\section*{Diffusio-osmotic slip and diffusiophoretic velocity in a salt gradient}

\subsection*{Statement}

A rigid solid is in contact with a solution of a $z{:}z$ salt, whose ions carry the charges $\pm ze$ ($e>0$) and have the diffusion coefficients $D_\pm$. SI units are used. The solvent has the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, the viscosity $\eta$ and the temperature $T$, and $k$ is the Boltzmann constant. The symbol $c$ denotes the number density of either ionic species in the neutral solution outside the electric double layer. The zeta potential $\zeta$ is the potential at the solid surface minus the potential just outside the layer. Define
\begin{equation}
V_T=\frac{kT}{ze},\qquad y=\frac{\zeta}{V_T},\qquad
\lambda^2=\frac{\varepsilon kT}{2z^2e^2c},
\label{eq:defs}
\end{equation}
where $\lambda$ is the Debye length, and
\begin{equation}
\beta=\frac{D_+-D_-}{D_++D_-},\qquad D=\frac{2D_+D_-}{D_++D_-}.
\label{eq:beta}
\end{equation}
Since both diffusion coefficients are positive, $|\beta|<1$. The solid is either a fixed plane wall or a sphere of radius $a$. The premises are the following.

\begin{enumerate}
\item The solvent is an incompressible Newtonian liquid without inertia, with uniform $\varepsilon$, $\eta$ and $T$. The ions are ideal point solutes with constant $D_\pm$ that move in the mean electrostatic potential.
\item The solid is impermeable to solvent and ions. The liquid does not slip at the solid surface, and the diffuse layer begins at that surface. Without a salt gradient, $\zeta$ is uniform.
\item Far from the solid the concentration is $c_0(1+\mathbf g\cdot\mathbf r)$, with the origin at the centre of the sphere or at the point of the wall considered. Thus $\mathbf g$ is the imposed value of $\nabla\ln c$ there; for the wall it is parallel to the surface. No electric current, pressure gradient or shear is imposed.
\item The steady response is taken to first order in $g=|\mathbf g|$. For a sphere moving at speed $|U|$ this means $ag\ll1$ and $|U|a/D\ll1$.
\item The double layer is thin. With $L=a$ for the sphere and $L=1/g$ for the wall, the limit $\lambda/L\to0$ is taken at fixed $y$ and fixed $\varepsilon V_T^2/(\eta D_\pm)$, so that $\delta=(\lambda/L)\exp(|y|/2)\ll1$.
\item No external force or torque acts on the sphere.
\end{enumerate}

\textbf{Diffusio-osmotic slip.} Just outside the double layer the liquid moves along the surface, relative to the solid, with the velocity
\begin{equation}
\mathbf u_s=-M\,\nabla_{\!\parallel}\ln c ,
\label{eq:slip}
\end{equation}
where $\nabla_{\!\parallel}$ is the tangential gradient at the outer edge of the layer and
\begin{equation}
M=\frac{\varepsilon}{\eta}\left(\frac{kT}{ze}\right)^{2}F(y),\qquad
F(y)=\beta y+4\ln\cosh\frac{y}{4}.
\label{eq:M}
\end{equation}

\textbf{Diffusiophoretic velocity.} Relative to the distant liquid, the sphere translates without rotation at the velocity
\begin{equation}
\mathbf U=M\mathbf g=\frac{\varepsilon}{\eta}\left(\frac{kT}{ze}\right)^{2}
\left[\beta y+4\ln\cosh\frac{y}{4}\right]\nabla\ln c ,
\label{eq:U}
\end{equation}
where $\nabla\ln c$ is the imposed gradient. The velocity is independent of the radius. At a fixed plane wall with the same $\zeta$ in the same gradient, the slip is $\mathbf u_s=-\mathbf U$. The term $\beta y$ is called the electrophoretic part and the term $4\ln\cosh(y/4)$ the chemiphoretic part.

\subsection*{Proof}

\subsubsection*{1. Governing equations}

Let $c_\pm$ be the local ion densities, $\phi$ the potential, $\mathbf v$ the liquid velocity in the frame of the solid, and $p$ the pressure. By premise 1 the ion fluxes have the Nernst--Planck form
\begin{equation}
\mathbf j_\pm=c_\pm\mathbf v-D_\pm c_\pm\nabla\mu_\pm,\qquad
\mu_\pm=\ln\frac{c_\pm}{c_0}\pm\frac{\phi}{V_T},
\label{eq:NP}
\end{equation}
where $\mu_\pm$ are the electrochemical potentials in units of $kT$. Each species is conserved, $\partial_tc_\pm+\nabla\cdot\mathbf j_\pm=0$. The potential obeys the Poisson equation
\begin{equation}
\varepsilon\nabla^2\phi=-\rho,\qquad \rho=ze\,(c_+-c_-),
\label{eq:Poisson}
\end{equation}
and the flow obeys the Stokes equations with the electric body force,
\begin{equation}
\eta\nabla^2\mathbf v=\nabla p+\rho\nabla\phi,\qquad \nabla\cdot\mathbf v=0 .
\label{eq:Stokes}
\end{equation}
For $g=0$ the system is in equilibrium, with $\mathbf v=0$ and uniform $\mu_\pm$. The velocity and the gradients of $\mu_\pm$ are therefore of first order in $g$. The concentration around a moving sphere changes at the rate $c_0\mathbf U\cdot\mathbf g$, which is of second order, so the time derivatives drop out at first order.

With \eqref{eq:defs}, the Poisson equation reads
\begin{equation}
\frac{c_+-c_-}{2c}=-\lambda^2\,\nabla^2\frac{\phi}{V_T}.
\label{eq:neutral}
\end{equation}
Where the potential varies on the scale $L$, the relative imbalance of the two densities carries the factor $(\lambda/L)^2$ and vanishes in the limit of premise 5. The liquid thus divides into a neutral outer region, where $c_+=c_-=c$ and the potential is written $\Phi$, and a charged layer with a thickness of order $\lambda$.

\subsubsection*{2. Structure of the double layer}

On the scale $\lambda$ the surface is plane, because curvature terms are of relative order $\lambda/L$. Let $\xi$ be the distance from the surface and $x$ the coordinate along it in the direction of the local concentration gradient. The outer fields at the edge of the layer are $c(x)$ and $\Phi(x)$.

The tangential ion fluxes in the layer are of order $D_\pm cg$. This includes advection, since the velocity found in step 4 is of order $\varepsilon V_T^2g/\eta$ and $\varepsilon V_T^2/(\eta D_\pm)$ is held fixed. Integrating $\nabla\cdot\mathbf j_\pm=0$ outwards from the impermeable surface gives normal fluxes of order $D_\pm cg\lambda/L$. In the same way, incompressibility gives a normal velocity smaller than the tangential one by the factor $\lambda/L$.

Two conclusions follow in the limit $\lambda/L\to0$. First, the outer region sees a boundary through which neither ions nor solvent pass. Second, by \eqref{eq:NP}, $\mu_\pm$ changes across the layer by an amount of order $g\lambda^2/L$, against $gL$ along the surface, so that it keeps its outer value throughout the layer. Writing
\begin{equation}
\phi=\Phi(x)+V_T\Psi(x,\xi),\qquad \Psi(x,0)=y,\qquad \Psi(x,\infty)=0,
\label{eq:split}
\end{equation}
and equating $\mu_\pm$ inside and outside gives the Boltzmann distributions
\begin{equation}
c_\pm=c(x)\exp(\mp\Psi),\qquad \rho=-2ze\,c(x)\sinh\Psi .
\label{eq:Boltz}
\end{equation}

The normal derivatives dominate the Laplacian in \eqref{eq:Poisson}. With $s=\xi/\lambda$ at fixed $x$, the result is the Poisson--Boltzmann equation
\begin{equation}
\frac{\partial^2\Psi}{\partial s^2}=\sinh\Psi .
\label{eq:PB}
\end{equation}
Multiply by $\partial\Psi/\partial s$ and integrate from infinity, where $\Psi$ and its slope vanish. This gives $\tfrac12(\partial\Psi/\partial s)^2=\cosh\Psi-1=2\sinh^2(\Psi/2)$. The root for which $|\Psi|$ decreases outwards is, for either sign of $y$,
\begin{equation}
\frac{\partial\Psi}{\partial s}=-2\sinh\frac{\Psi}{2}.
\label{eq:first}
\end{equation}
Separation of the variables yields
\begin{equation}
\tanh\frac{\Psi}{4}=\tanh\frac{y}{4}\,\exp(-s),
\label{eq:GC}
\end{equation}
so $\Psi$ and its derivatives decay exponentially.

Equation \eqref{eq:first} also gives the excess number of ions per unit area,
\begin{equation}
\Gamma_\pm=\int_0^\infty(c_\pm-c)\,d\xi
=\lambda c\int_0^y\frac{\exp(\mp\Psi)-1}{2\sinh(\Psi/2)}\,d\Psi
=2\lambda c\left[\exp\left(\mp\frac y2\right)-1\right].
\label{eq:excess}
\end{equation}
The diffusive transport of these ions along the surface, of order $D_\pm|\Gamma_\pm|g$, compares with the transport $D_\pm cgL$ through the outer region as $|\Gamma_\pm|/(cL)$. This ratio is less than $2\delta$, which identifies $\delta$ as the small parameter of premise 5.

\subsubsection*{3. Concentration and electric field in the outer region}

With $c_+=c_-=c$ the two conservation laws become
\begin{equation}
\partial_tc+\mathbf v\cdot\nabla c
=D_\pm\nabla\cdot\left(\nabla c\pm\frac{c\,\nabla\Phi}{V_T}\right).
\label{eq:two}
\end{equation}
Multiplying the cation equation by $D_-$ and the anion equation by $D_+$ and adding them eliminates the potential:
\begin{equation}
\partial_tc+\mathbf v\cdot\nabla c=D\nabla^2c .
\label{eq:ambi}
\end{equation}
The left side is of second order in $g$; for the sphere it compares with the individual terms on the right as $|U|a/D$. By step 2 the normal derivatives of both $\mu_+$ and $\mu_-$ vanish at the inner boundary of the outer region. Their sum and difference show that the normal derivatives of $c$ and $\Phi$ vanish separately. Hence
\begin{equation}
\nabla^2c=0,\qquad \frac{\partial c}{\partial\xi}=0\quad\text{at the boundary}.
\label{eq:Laplace}
\end{equation}

The electric current density follows from \eqref{eq:NP}. The advective terms cancel, and
\begin{equation}
\mathbf i=ze\,(\mathbf j_+-\mathbf j_-)=-ze\,(D_++D_-)\,c\,\nabla\chi,\qquad
\chi=\frac{\Phi}{V_T}+\beta\ln\frac{c}{c_0}.
\label{eq:current}
\end{equation}
The difference of the two equations \eqref{eq:two} is $\nabla\cdot\mathbf i=0$, which at first order is $\nabla^2\chi=0$. The normal derivative of $\chi$ vanishes at the boundary, and $\nabla\chi$ vanishes at infinity because no current is imposed. By the uniqueness theorem for the Neumann problem, $\chi$ is constant. The current therefore vanishes throughout the outer region, and the electric field there is
\begin{equation}
\mathbf E=-\nabla\Phi=\beta V_T\,\nabla\ln c .
\label{eq:E}
\end{equation}
For $D_+>D_-$ the field points towards higher concentration. It retards the cations and speeds up the anions as they diffuse down the gradient, so that both have the same flux $-D\nabla c$ relative to the liquid.

\subsubsection*{4. Flow in the double layer}

The normal component of \eqref{eq:Stokes} determines the pressure. Let $u$ be the tangential velocity. The normal velocity is of order $u\lambda/L$, so its viscous term contributes a pressure of order $\eta u/L$. The tangential gradient of this pressure is smaller than the tangential viscous term $\eta u/\lambda^2$ by $(\lambda/L)^2$ and drops out in the limit. What remains, with \eqref{eq:Boltz}, is the hydrostatic balance
\begin{equation}
\frac{\partial p}{\partial\xi}=-\rho V_T\frac{\partial\Psi}{\partial\xi}
=2kTc\,\sinh\Psi\,\frac{\partial\Psi}{\partial\xi}.
\label{eq:normal}
\end{equation}
Its integral is
\begin{equation}
p=P+2kT\,c(x)\,(\cosh\Psi-1),
\label{eq:p}
\end{equation}
where $P$ is the outer pressure. The second term equals $kT(c_++c_--2c)$, the excess osmotic pressure of the ions in the layer. Variations of $P$ belong to the outer flow and are at most of order $\eta u/L$, so they drop out for the same reason as before.

The tangential component of \eqref{eq:Stokes} is
\begin{equation}
\eta\frac{\partial^2u}{\partial\xi^2}
=\frac{\partial p}{\partial x}+\rho\,\frac{d\Phi}{dx}+\rho V_T\frac{\partial\Psi}{\partial x}.
\label{eq:tang0}
\end{equation}
Differentiating \eqref{eq:p} gives
\begin{equation}
\frac{\partial p}{\partial x}=2kT\frac{dc}{dx}(\cosh\Psi-1)
+2kTc\,\sinh\Psi\,\frac{\partial\Psi}{\partial x}.
\label{eq:px}
\end{equation}
By \eqref{eq:Boltz}, the last term of \eqref{eq:px} cancels the last term of \eqref{eq:tang0}. The variation of $\Psi$ along the surface, whether through $\lambda$ or through $\zeta$, thus exerts no net force. With $E=-d\Phi/dx$,
\begin{equation}
\eta\frac{\partial^2u}{\partial\xi^2}=-\rho E+2kT\frac{dc}{dx}(\cosh\Psi-1).
\label{eq:tang}
\end{equation}
The flow is driven by the outer field acting on the charge of the layer and by the gradient of the excess osmotic pressure. The boundary conditions are $u=0$ at $\xi=0$ and $\partial u/\partial\xi\to0$ as $s\to\infty$. The second holds because the shear rate of the outer flow, of order $u/L$, vanishes on the scale $u/\lambda$.

Both driving terms are second derivatives with respect to $\xi$. For the first, the Poisson equation gives $-\rho=\varepsilon V_T\,\partial^2\Psi/\partial\xi^2$, and \eqref{eq:E} then gives
\begin{equation}
-\rho E=\varepsilon V_T^2\,\frac{d\ln c}{dx}\,\frac{\partial^2(\beta\Psi)}{\partial\xi^2}.
\label{eq:term1}
\end{equation}
For the second, let $G(\Psi)=4\ln\cosh(\Psi/4)$, so that $dG/d\Psi=\tanh(\Psi/4)$. Using \eqref{eq:first} and $\sinh(\Psi/2)=2\sinh(\Psi/4)\cosh(\Psi/4)$,
\begin{equation}
\frac{\partial G}{\partial s}=-2\tanh\frac{\Psi}{4}\,\sinh\frac{\Psi}{2}
=-4\sinh^2\frac{\Psi}{4}=-2\left(\cosh\frac{\Psi}{2}-1\right).
\label{eq:G1}
\end{equation}
A second differentiation, again with \eqref{eq:first}, gives
\begin{equation}
\frac{\partial^2G}{\partial s^2}=2\sinh^2\frac{\Psi}{2}=\cosh\Psi-1 .
\label{eq:G2}
\end{equation}
The definitions \eqref{eq:defs} imply $2kTc\lambda^2=\varepsilon V_T^2$, and therefore
\begin{equation}
2kT\frac{dc}{dx}(\cosh\Psi-1)=\varepsilon V_T^2\,\frac{d\ln c}{dx}\,\frac{\partial^2G}{\partial\xi^2}.
\label{eq:term2}
\end{equation}

Since $\beta\Psi+G(\Psi)=F(\Psi)$, equation \eqref{eq:tang} becomes
\begin{equation}
\frac{\partial^2u}{\partial\xi^2}=\frac{\varepsilon V_T^2}{\eta}\,\frac{d\ln c}{dx}\,
\frac{\partial^2F(\Psi)}{\partial\xi^2}.
\label{eq:uFF}
\end{equation}
Two integrations introduce a term linear in $\xi$ and a constant. The linear term is zero, because both $\partial u/\partial\xi$ and $\partial F(\Psi)/\partial\xi$ vanish far from the surface. The constant is fixed by $u=0$ where $\Psi=y$. The velocity profile is
\begin{equation}
u(\xi)=-\frac{\varepsilon V_T^2}{\eta}\,\bigl[F(y)-F(\Psi(\xi))\bigr]\,\frac{d\ln c}{dx},
\label{eq:profile}
\end{equation}
with $\Psi(\xi)$ given by \eqref{eq:GC}. Outside the layer $\Psi\to0$ and $F(0)=0$, so $u\to-M\,d\ln c/dx$. This proves \eqref{eq:slip} and \eqref{eq:M}. A change of $\zeta$ caused by the gradient is of first order in $g$ and alters the slip at second order, so $M$ is evaluated with the equilibrium value of $\zeta$.

At the plane wall the imposed linear profile already satisfies \eqref{eq:Laplace}. Without an imposed pressure gradient or shear, the outer liquid then moves uniformly with the velocity $\mathbf u_s=-M\mathbf g$.

\subsubsection*{5. Motion of the sphere}

Take spherical coordinates $(r,\theta)$ about the centre of the sphere, with the polar axis along $\mathbf g$. The solution of \eqref{eq:Laplace} that approaches the imposed profile is
\begin{equation}
c=c_0\left[1+g\left(r+\frac{a^3}{2r^2}\right)\cos\theta\right].
\label{eq:csphere}
\end{equation}
Both $r\cos\theta$ and $r^{-2}\cos\theta$ are harmonic, and the radial derivative, proportional to $1-a^3/r^3$, vanishes at $r=a$. To first order in $g$ the tangential gradient at the surface is $a^{-1}\partial_\theta\ln c=-\tfrac32g\sin\theta$. By \eqref{eq:slip} the outer flow must satisfy
\begin{equation}
v_r=0,\qquad v_\theta=\tfrac32Mg\sin\theta\qquad\text{at }r=a,
\label{eq:bc}
\end{equation}
and $\mathbf v\to-\mathbf U$ at infinity.

The outer field \eqref{eq:E} is of first order in $g$. The electric body force and the Maxwell stress in the outer region are quadratic in this field and drop out, so the outer flow obeys the Stokes equations without a body force. By \eqref{eq:Stokes} the sum of the hydrodynamic and Maxwell stresses has zero divergence everywhere in the liquid, including the double layer. The force and torque on the sphere can therefore be evaluated on a surface just outside the layer, where premise 6 requires the hydrodynamic force and torque to vanish.

Consider the flow with uniform pressure and
\begin{equation}
v_r=-U\left(1-\frac{a^3}{r^3}\right)\cos\theta,\qquad
v_\theta=U\left(1+\frac{a^3}{2r^3}\right)\sin\theta .
\label{eq:flow}
\end{equation}
It is the gradient of the harmonic function $-U\,[r+a^3/(2r^2)]\cos\theta$. Hence $\nabla\cdot\mathbf v=0$ and $\nabla^2\mathbf v=0$, and the Stokes equations hold. At infinity it tends to $-\mathbf U$, with $\mathbf U$ along the polar axis. At $r=a$ it has $v_r=0$ and $v_\theta=\tfrac32U\sin\theta$, which agrees with \eqref{eq:bc} if
\begin{equation}
U=Mg .
\label{eq:UMg}
\end{equation}

The viscous stresses of this flow at $r=a$ are
\begin{equation}
\sigma_{rr}=2\eta\frac{\partial v_r}{\partial r}=-\frac{6\eta U}{a}\cos\theta,\qquad
\sigma_{r\theta}=\eta\left[r\frac{\partial}{\partial r}\frac{v_\theta}{r}
+\frac1r\frac{\partial v_r}{\partial\theta}\right]=-\frac{3\eta U}{a}\sin\theta .
\label{eq:stress}
\end{equation}
The uniform pressure exerts no net force. The axial force is the surface integral of $\sigma_{rr}\cos\theta-\sigma_{r\theta}\sin\theta$,
\begin{equation}
2\pi\eta Ua\int_0^\pi\left(-6\cos^2\theta+3\sin^2\theta\right)\sin\theta\,d\theta
=2\pi\eta Ua\,(-4+4)=0 .
\label{eq:force}
\end{equation}
The transverse force and the torque vanish by the symmetry of the flow.

Any other solution with the same slip differs from this one by the flow around a no-slip sphere with some velocity $\Delta\mathbf U$ and angular velocity $\Delta\boldsymbol\Omega$. By Stokes' laws that flow adds the force $-6\pi\eta a\,\Delta\mathbf U$ and the torque $-8\pi\eta a^3\Delta\boldsymbol\Omega$. Premise 6 forces both to be zero, so \eqref{eq:UMg} is the unique velocity and the sphere does not rotate. This proves \eqref{eq:U}, and comparison with the plane wall of step 4 gives $\mathbf u_s=-\mathbf U$.

\subsection*{Direction of the motion}

The chemiphoretic part of $F$ is even in $y$ and positive for $y\ne0$, so it drives the sphere towards higher concentration for either sign of the surface charge. The electrophoretic part contributes the velocity $\varepsilon\zeta\mathbf E/\eta$, with $\mathbf E$ the field \eqref{eq:E} far from the sphere. It points towards higher concentration if $\beta\zeta>0$ and towards lower concentration if $\beta\zeta<0$.

The limiting forms of the sum are
\begin{equation}
F=\beta y+\frac{y^2}{8}+O(y^4)\quad(y\to0),\qquad
F-\beta y-|y|\to-4\ln2\quad(|y|\to\infty),
\label{eq:limits}
\end{equation}
and its derivatives are
\begin{equation}
F'(y)=\beta+\tanh\frac y4,\qquad F''(y)=\frac{1}{4\cosh^2(y/4)}>0 .
\label{eq:convex}
\end{equation}
Thus $F$ is strictly convex, and because $|\beta|<1$ it grows without bound in both directions. Its minimum lies at $y=-4\,\mathrm{artanh}\,\beta$. For $\beta\neq0$ the slope $F'(0)=\beta$ is nonzero, so $F$ has one zero $y_0$ besides $y=0$, with the sign opposite to that of $\beta$. The sphere moves towards lower concentration when $y$ lies between $0$ and $y_0$, and towards higher concentration when $y$ lies outside that interval.

\subsection*{Numerical illustration}

Consider a model of a polystyrene latex sphere in an NaCl solution, with $z=1$ and $\beta=-0.21$. The conditions are $T=298$~K, a salt concentration $c_0/N_A=10$~mol\,m$^{-3}$, where $N_A$ is the Avogadro constant, and $g=1$~mm$^{-1}$. The assumed parameters of the model are $\varepsilon_r=80$, $\eta=0.001$~Pa\,s, $D=1500$~$\mu$m$^2$\,s$^{-1}$, $a=1$~$\mu$m and $\zeta=-60$~mV. The results below are those of this model.

Equation \eqref{eq:defs} gives $V_T=25.7$~mV, $y=-2.34$ and $\lambda=3.07$~nm. By \eqref{eq:E} the field along the gradient is $E=-5.39$~V\,m$^{-1}$, so it points towards lower concentration. The scale of the mobility is $\varepsilon V_T^2/\eta=467$~$\mu$m$^2$\,s$^{-1}$, and the two parts of $F$ are
\begin{equation}
\beta y=0.491,\qquad 4\ln\cosh\frac y4=0.647.
\label{eq:parts}
\end{equation}
Both are positive, and the chemiphoretic part is the larger. Their sum is $F=1.14$, which gives
\begin{equation}
M=531\ \mu\mathrm{m^2\,s^{-1}},\qquad
U=0.531\ \mu\mathrm{m\,s^{-1}}.
\label{eq:numbers}
\end{equation}
The parameters of premises 4 and 5 are $ag=0.001$, $Ua/D=0.00035$ and $\delta=0.0099$, all small compared with one.

For this $\beta$ the second zero of $F$ is $y_0=1.73$, so motion towards lower concentration would require a zeta potential between $0$ and $44.5$~mV. With the assumed negative $\zeta$ the sphere moves towards higher salt concentration at $0.531$~$\mu$m\,s$^{-1}$, and along a fixed wall with the same $\zeta$ the liquid slips towards lower concentration at the same speed.

The velocity $U$ dips below zero only in a shallow trough between $\zeta=0$ and $44.5$~mV, where the electrophoretic part, linear in $\zeta$, outweighs the chemiphoretic part, which is even in $\zeta$ and never negative. The figure shows both parts and their sum against $\zeta$ for $\beta=-0.21$ and $g=1$~mm$^{-1}$, with the other parameters of the model held fixed. For negative $\zeta$, as at the assumed $-60$~mV, the two parts add, so the sphere moves faster than at a positive $\zeta$ of the same magnitude.

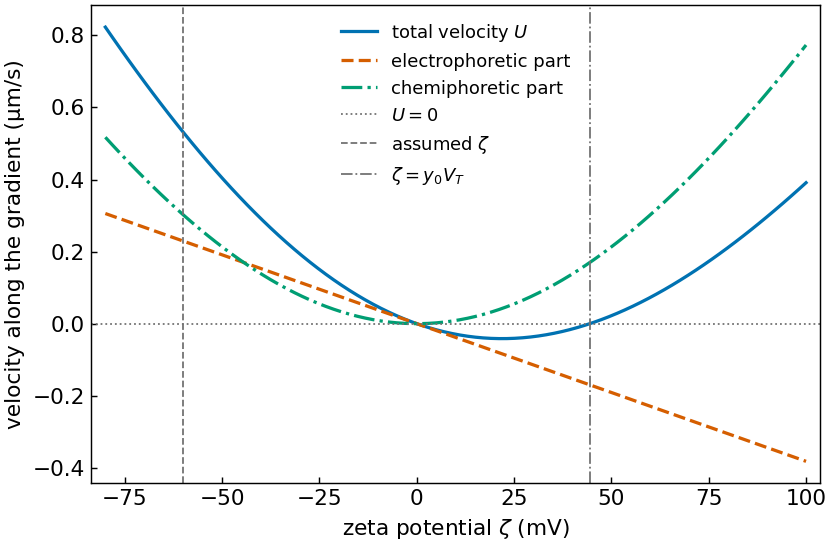

